# The statistical atom without electron repulsion

## Premises

**Student:** The energy of $N$ electrons bound to a nucleus of charge $Ze$ is supposed to follow from a volume in phase space, without any wave function. Which premises does that take?

**Lecturer:** It takes three. First, the electrons are nonrelativistic, have spin $1/2$ and feel no spin-dependent force, and the nucleus is a fixed point charge. We use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so lengths are in Bohr radii $a_0$ and energies in hartrees, $E_h=e^2/(4\pi\varepsilon_0a_0)$. The energy is zero when all particles are at rest and infinitely far apart.

Second, we drop the repulsion between the electrons. An electron at distance $r$ from the nucleus with momentum $p$ then has the energy

$$\epsilon=\frac{p^2}{2}-\frac{Z}{r}.$$

Third comes the statistical premise: a phase-space volume $(2\pi\hbar)^3$ counts as one orbital, which by the Pauli principle holds at most two electrons. The atom is described by an occupation $f(\mathbf r,\mathbf p)$ between 0 and 1, with

$$N=2\int f\,\frac{d^3r\,d^3p}{(2\pi)^3},\qquad E[f]=2\int \epsilon f\,\frac{d^3r\,d^3p}{(2\pi)^3}.\tag{1}$$

**Student:** I object to the last two. Electrons do repel each other, and the bound levels of a Coulomb potential are discrete.

**Lecturer:** We will put a bound on each error. Without repulsion the quantum problem is solved by filling Bohr shells, and comparison with that solution tests the third premise. A variational estimate of the repulsion will then test the second.

## Filling phase space

**Student:** Then start with $f$. If it may take any value between 0 and 1, why should the ground state have a sharp edge?

**Lecturer:** Let $f_0$ equal 1 where $\epsilon<\mu$ and 0 elsewhere, with the constant $\mu$ chosen to give $N$ electrons. For any other $f$ with the same $N$, the integral of $f-f_0$ vanishes, so we may subtract $\mu$ from $\epsilon$ in the energy difference:

$$E[f]-E[f_0]=2\int(\epsilon-\mu)(f-f_0)\,\frac{d^3r\,d^3p}{(2\pi)^3}\ge 0 .$$

Where $\epsilon<\mu$, neither factor is positive, and elsewhere neither is negative. Hence $f_0$ has the lowest energy.

At each $r$ the occupied momenta fill a sphere of radius $p_F$, with $p_F^2/2=\mu+Z/r$. If $\mu$ were zero or positive, we would have $p_F\ge\sqrt{2Z/r}$ everywhere, and the electron number, proportional to $\int r^2p_F^3\,dr$, would diverge at large $r$. So $\mu$ is negative, and we write $\mu=-Z/r_0$. Then

$$p_F(r)=\sqrt{2Z\left(\frac1r-\frac1{r_0}\right)}\quad\text{for } r<r_0,\tag{2}$$

and no state is occupied beyond $r_0$, which is therefore the radius of the statistical atom. The momentum integrals in (1) give the number density $\rho$ and the kinetic energy density $\tau$:

$$\rho=\frac{2}{(2\pi)^3}\int_0^{p_F}4\pi p^2\,dp=\frac{p_F^3}{3\pi^2},\qquad \tau=\frac{2}{(2\pi)^3}\int_0^{p_F}\frac{p^2}{2}\,4\pi p^2\,dp=\frac{p_F^5}{10\pi^2}.$$

**Student:** That density diverges as $r^{-3/2}$ at the nucleus. How can it give a finite energy?

**Lecturer:** The volume element $4\pi r^2dr$ makes all the integrals converge. With $x=r/r_0$ we have $p_F^2=(2Z/r_0)(1-x)/x$, and each integral becomes an Euler beta integral,

$$\int_0^1x^{a-1}(1-x)^{b-1}dx=\frac{\Gamma(a)\Gamma(b)}{\Gamma(a+b)},\qquad a,b>0 .$$

From $\Gamma(1/2)=\sqrt\pi$ and $\Gamma(a+1)=a\Gamma(a)$, the three that we need are

$$\int_0^1x^{1/2}(1-x)^{3/2}dx=\frac{\pi}{16},\qquad \int_0^1\frac{(1-x)^{5/2}}{x^{1/2}}dx=\frac{5\pi}{16},\qquad \int_0^1\frac{(1-x)^{3/2}}{x^{1/2}}dx=\frac{3\pi}{8}.$$

The first fixes the radius through the electron number:

$$N=\int_0^{r_0}4\pi r^2\rho\,dr=\frac{4}{3\pi}(2Zr_0)^{3/2}\,\frac{\pi}{16}=\frac{(2Zr_0)^{3/2}}{12}.\tag{3}$$

Squaring gives $8Z^3r_0^3=(12N)^2$. With the unit of length restored,

$$\boxed{r_0=(18N^2)^{1/3}\,\frac{a_0}{Z}}\tag{4}$$

Now define

$$\nu=\left(\frac{3N}{2}\right)^{1/3}.$$

Equation (3) says that $(2Zr_0)^{1/2}=2\nu$, so in atomic units

$$r_0=\frac{2\nu^2}{Z},\qquad \mu=-\frac{Z^2}{2\nu^2},\qquad N=\frac23\nu^3.\tag{5}$$

The second beta integral gives the kinetic energy,

$$T=\int_0^{r_0}4\pi r^2\tau\,dr=\frac{2}{5\pi}(2Z)^2(2Zr_0)^{1/2}\,\frac{5\pi}{16}=Z^2\nu,$$

and the third gives the potential energy,

$$U=-\int_0^{r_0}4\pi r^2\rho\,\frac Zr\,dr=-\frac{4}{3\pi}\,2Z^2\,(2Zr_0)^{1/2}\,\frac{3\pi}{8}=-2Z^2\nu .$$

Their sum is $-Z^2\nu$. With the unit of energy restored,

$$\boxed{E_{\rm stat}=-\left(\frac{3N}{2}\right)^{1/3}Z^2E_h}\tag{6}$$

**Student:** A factor could have gone astray in any of those integrals. Is there an independent check?

**Lecturer:** There are two. The results obey $T=-U/2$, the virial theorem for a Coulomb potential. Also, an added electron enters at the edge of the filled region, so $dE_{\rm stat}/dN$ must equal $\mu$. From $dN=2\nu^2d\nu$ we get $dE_{\rm stat}/dN=-Z^2/(2\nu^2)$, in agreement with (5).

## Filling Bohr shells

**Student:** Those checks show that the model is consistent with itself. They do not show that it agrees with quantum mechanics.

**Lecturer:** Then keep the first two premises and replace the third by the Schrödinger equation. Its bound levels in the potential $-Z/r$ are $\epsilon_n=-Z^2/(2n^2)$, with $n=1,2,\dots$ and orbital angular momentum $l=0,\dots,n-1$. With spin, shell $n$ holds

$$\sum_{l=0}^{n-1}2(2l+1)=2n^2$$

electrons. A full shell therefore contributes $2n^2\epsilon_n=-Z^2$, whatever its $n$. In the ground state with the first $K$ shells closed,

$$N=\sum_{n=1}^K2n^2=\frac{2}{3}\left(K+\frac12\right)K(K+1),\qquad E_{\rm shell}=-KZ^2.\tag{7}$$

**Student:** For large $K$ that gives $K^3\approx3N/2$, so $K\approx\nu$ and we are back at (6). What is left to find?

**Lecturer:** The sum also contains a term $K^2$, which shifts $K$ by a constant relative to $\nu$. To extract it, put $y=K+\tfrac12$. Then $K(K+1)=y^2-\tfrac14$, and (7) becomes

$$\nu^3=y^3-\frac y4,\qquad E_{\rm shell}=-Z^2\left(y-\frac12\right).\tag{8}$$

The cubic has no quadratic term, and it shows that $y>\nu$. Inserting $y=\nu+\eta$ and keeping the leading terms gives $3\nu^2\eta\approx\nu/4$. This suggests the approximate root

$$w=\nu+\frac1{12\nu}.$$

**Student:** That is an expansion for large $\nu$. I will not accept it for a few electrons without a bound on the remainder.

**Lecturer:** Let $g(t)=t^3-t/4$, so that $g(y)=\nu^3$. At the approximate root,

$$g(w)=\nu^3+\frac\nu4+\frac1{48\nu}+\frac1{(12\nu)^3}-\frac\nu4-\frac1{48\nu}=\nu^3+\frac1{(12\nu)^3}.$$

Subtract $g(y)$ and factor the difference:

$$(w-y)\left(w^2+wy+y^2-\frac14\right)=\frac1{(12\nu)^3}.$$

We have $w^2>\nu^2+\tfrac16$, then $wy>w\nu=\nu^2+\tfrac1{12}$, and finally $y^2>\nu^2$. Since $\tfrac16+\tfrac1{12}=\tfrac14$, the second bracket exceeds $3\nu^2$. The remainder $\delta=w-y$ thus satisfies

$$0<\delta<\frac{1}{3\cdot12^3\,\nu^5}\tag{9}$$

for every $K\ge1$. Putting $y=w-\delta$ into (8) gives

$$E_{\rm shell}=-Z^2\left[\nu-\frac12+\frac1{12\nu}-\delta\right],\tag{10}$$

or, in terms of $N$ and with the unit restored,

$$\boxed{E_{\rm shell}=-Z^2\left[\left(\frac{3N}{2}\right)^{1/3}-\frac12+O\!\left(N^{-1/3}\right)\right]E_h}\tag{11}$$

The leading term is the statistical energy. The first correction is $+Z^2/2$, independent of $N$.

To bound the error of (6), write $E_{\rm shell}-E_{\rm stat}=Z^2[\tfrac12-(y-\nu)]$. Because $0<y-\nu<1/(12\nu)$ and $\nu>1$,

$$0<\frac{E_{\rm shell}-E_{\rm stat}}{|E_{\rm stat}|}<\frac1{2\nu}.\tag{12}$$

The statistical atom is too strongly bound, by a fraction that vanishes as $N$ grows.

## The meaning of the term $Z^2/2$

**Student:** You picked closed shells. Might the $\tfrac12$ be an accident of that choice?

**Lecturer:** Fill a fraction $\theta$ of the next shell, with $0\le\theta\le1$. This adds $2\theta(K+1)^2$ electrons and the energy $-\theta Z^2$. With $s=K+\theta+\tfrac12$, the energy is $-Z^2(s-\tfrac12)$, and the electron number gives

$$\nu^3=(s-\theta)^3-\frac{s-\theta}{4}+3\theta\left(s-\theta+\frac12\right)^2 .$$

On expanding, the terms $-3\theta s^2$ and $+3\theta s^2$ cancel, leaving

$$\nu^3=s^3-\left[\frac14-3\theta(1-\theta)\right]s+\theta(1-\theta)(1-2\theta).$$

The coefficients are bounded, so for large $s$ the cube root is $\nu=s-[\tfrac1{12}-\theta(1-\theta)]/s+O(s^{-2})$. Solving for $s$ gives

$$E_{\rm shell}=-Z^2\left[\nu-\frac12+\frac{\tfrac1{12}-\theta(1-\theta)}{\nu}+O(\nu^{-2})\right].$$

The coefficient of $1/\nu$ swings between $\tfrac1{12}$ for a closed shell and $-\tfrac16$ for a half-filled one. The term $Z^2/2$ is unchanged, so (11) holds for open shells too.

The swings about $\tfrac12$ shrink from shell to shell, as you can see from the points, which give the exact difference $E_{\rm shell}-E_{\rm stat}$ in units of $Z^2E_h$ for every electron number in the first four shells and hold for any $Z$. They touch the lower curve, $\tfrac12-1/(12\nu)$, at each closed shell and the upper curve, $\tfrac12+1/(6\nu)$, at each half-filled one. Both curves approach $\tfrac12$ as $N$ grows.

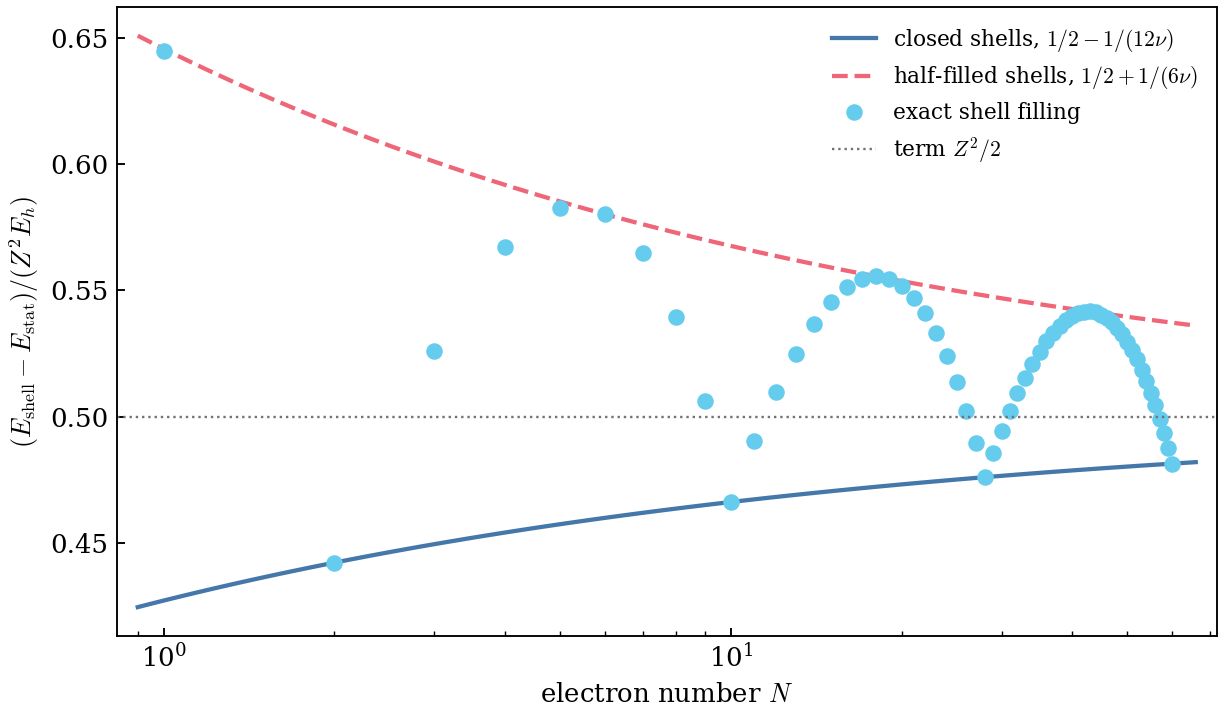

**Student:** If it does not depend on the outermost shell, which electrons does it belong to?

**Lecturer:** Label each point of phase space that has negative energy by a continuous number $\lambda$, defined by $\epsilon=-Z^2/(2\lambda^2)$. By (5), the region with labels below $\lambda$ holds $\tfrac23\lambda^3$ electrons. A slice of width $d\lambda$ therefore contributes

$$dN=2\lambda^2d\lambda,\qquad dE=\epsilon\,dN=-Z^2d\lambda .$$

The slice from $n-\tfrac12$ to $n+\tfrac12$ carries the energy $-Z^2$, which is that of shell $n$, and it holds $2n^2+\tfrac16$ electrons. Match every shell with its slice in this way. The slice $0<\lambda<\tfrac12$ is left without a partner: it holds $\tfrac1{12}$ of an electron and carries the energy $-Z^2/2$.

In that slice $\epsilon<-2Z^2$, which lies below the lowest quantum level, $-Z^2/2$. Since the kinetic energy is not negative, its points also satisfy $Z/r>2Z^2$, that is, $r<1/(2Z)$. In this matching, the term $+Z^2/2$ removes the binding that the statistical premise assigns to states close to the nucleus, where you objected to the density.

**Student:** But your slices hold too many electrons. Does that spoil the matching?

**Lecturer:** The surplus accounts for the next term. Filling up to $\lambda=y$ gives the energy $E_{\rm shell}-Z^2/2$ and an excess of $\tfrac1{12}+\tfrac K6=\tfrac y6$ electrons. We remove the excess by lowering the edge from $y$ to $\nu$, which raises the energy by $Z^2(y-\nu)=Z^2[1/(12\nu)-\delta]$. The result is $E_{\rm stat}$, and we have recovered (10).

## Restoring the repulsion

**Student:** My other objection still stands. What justifies dropping the repulsion?

**Lecturer:** Take closed shells, add $W=\sum_{i<j}1/|\mathbf r_i-\mathbf r_j|$ to the Hamiltonian, and call the new ground-state energy $E_{\rm full}$. Since $W$ is positive, $E_{\rm full}\ge E_{\rm shell}$. The variational principle, with the closed-shell Slater determinant as trial state, gives $E_{\rm full}\le E_{\rm shell}+\langle W\rangle$.

For a determinant, $\langle W\rangle=J-X$. The direct term is $J=\tfrac12\int\rho_s\Phi\,d^3r$, where $\rho_s$ is the density of the filled shells and $\Phi$ is the repulsive potential energy that it produces. The exchange term $X$ is a sum of Coulomb self-energies of the overlap densities $\phi_i^*\phi_j$ of orbitals with equal spin, including $i=j$. None of these is negative, because the Fourier transform $4\pi/k^2$ of $1/r$ is positive. Hence $\langle W\rangle\le J$.

By Unsöld's theorem the density of closed shells is spherical, so Newton's theorem for spherical charge distributions gives

$$\Phi(r)=\int\frac{\rho_s(r')}{\max(r,r')}\,d^3r'\le\int\frac{\rho_s(r')}{r'}\,d^3r'.\tag{13}$$

The virial theorem gives $\langle1/r\rangle=Z/n^2$ in shell $n$. Each shell thus contributes $2Z$ to the last integral, so $\Phi\le2ZK$ and $J\le NKZ$. Therefore

$$0\le E_{\rm full}-E_{\rm shell}\le NKZ=\frac NZ\,|E_{\rm shell}|.\tag{14}$$

Adding this to (12), and using $|E_{\rm shell}|<|E_{\rm stat}|$, we find

$$0<\frac{E_{\rm full}-E_{\rm stat}}{|E_{\rm stat}|}<\frac1{2\nu}+\frac NZ .$$

Under the first premise, then, (6) gives the energy of a closed-shell ion with a small relative error when $1\ll N\ll Z$.

**Student:** Small compared with the leading term, yes. Could the repulsion still swamp the $Z^2/2$?

**Lecturer:** The condition $N\ll Z$ does not by itself exclude that. The bound in (14) is small compared with $Z^2/2$ when $2NK\ll Z$. Since $K$ grows as $N^{1/3}$, a sufficient condition is $N^{4/3}\ll Z$.

## The two-electron ion

**Student:** Then try the smallest closed shell, two electrons around a nucleus of general $Z$. There $N\gg1$ is plainly false.

**Lecturer:** With $N=2$ and $K=1$ we have $\nu=3^{1/3}$, or 1.4422. Equation (4) gives a radius of 4.160 $a_0/Z$, and (7) gives $E_{\rm shell}=-Z^2$. For values in ordinary units, take a nuclear charge number of 20, for which the statistical radius is 0.110 Å. The table lists the binding energy $-E$ of the model as the terms of (10) are added one at a time. Its second and fourth columns hold for any $Z$.

| Terms kept | $-E/(Z^2E_h)$ | $-E$ in eV for $Z$ = 20 | Deviation from the shell value in % |
|---|---|---|---|
| $\nu$ | 1.44225 | 15698.2 | 44.2 |
| $\nu-\tfrac12$ | 0.94225 | 10256.0 | −5.78 |
| $\nu-\tfrac12+\tfrac1{12\nu}$ | 1.00003 | 10884.9 | 0.00297 |
| Closed shell, equation (7) | 1 | 10884.6 | 0 |

**Student:** The third row looks too good for two electrons. Is it a coincidence?

**Lecturer:** It follows from (9), which we proved without assuming large $N$. The remainder here is 2.97 × 10⁻⁵, just below the bound of 3.09 × 10⁻⁵.

**Student:** And how large is the repulsion that the table leaves out?

**Lecturer:** For two electrons we can sharpen (14) by evaluating $\langle W\rangle$ directly. Both occupy the $1s$ orbital, with opposite spins, and each has the density $(Z^3/\pi)e^{-2Zr}$. The first integral in (13), applied to the density of one electron, gives

$$\Phi_1(r)=\frac{4Z^3}{r}\int_0^r r'^2e^{-2Zr'}dr'+4Z^3\int_r^\infty r'e^{-2Zr'}dr'=\frac{1-(1+Zr)e^{-2Zr}}{r}.$$

Averaging over the other electron,

$$\langle W\rangle=4Z^3\int_0^\infty r\,e^{-2Zr}\left[1-(1+Zr)e^{-2Zr}\right]dr=Z\left(1-\frac14-\frac18\right)=\frac{5Z}{8}.$$

Hence, in hartrees,

$$-Z^2\le E_{\rm full}\le-Z^2+\frac{5Z}{8}.$$

For our nuclear charge the repulsion raises the energy by at most 340.1 eV, so the binding energy of the nonrelativistic ion lies between 10544.4 eV and 10884.6 eV. The term $Z^2/2$ amounts to 5442.3 eV, which is larger than the bound on the repulsion by the factor $4Z/5$, here 16. For this ion, most of the error of the statistical energy therefore comes from treating the levels as continuous, and the term $Z^2/2$ reduces that part from 4813.7 eV to 628.6 eV in magnitude.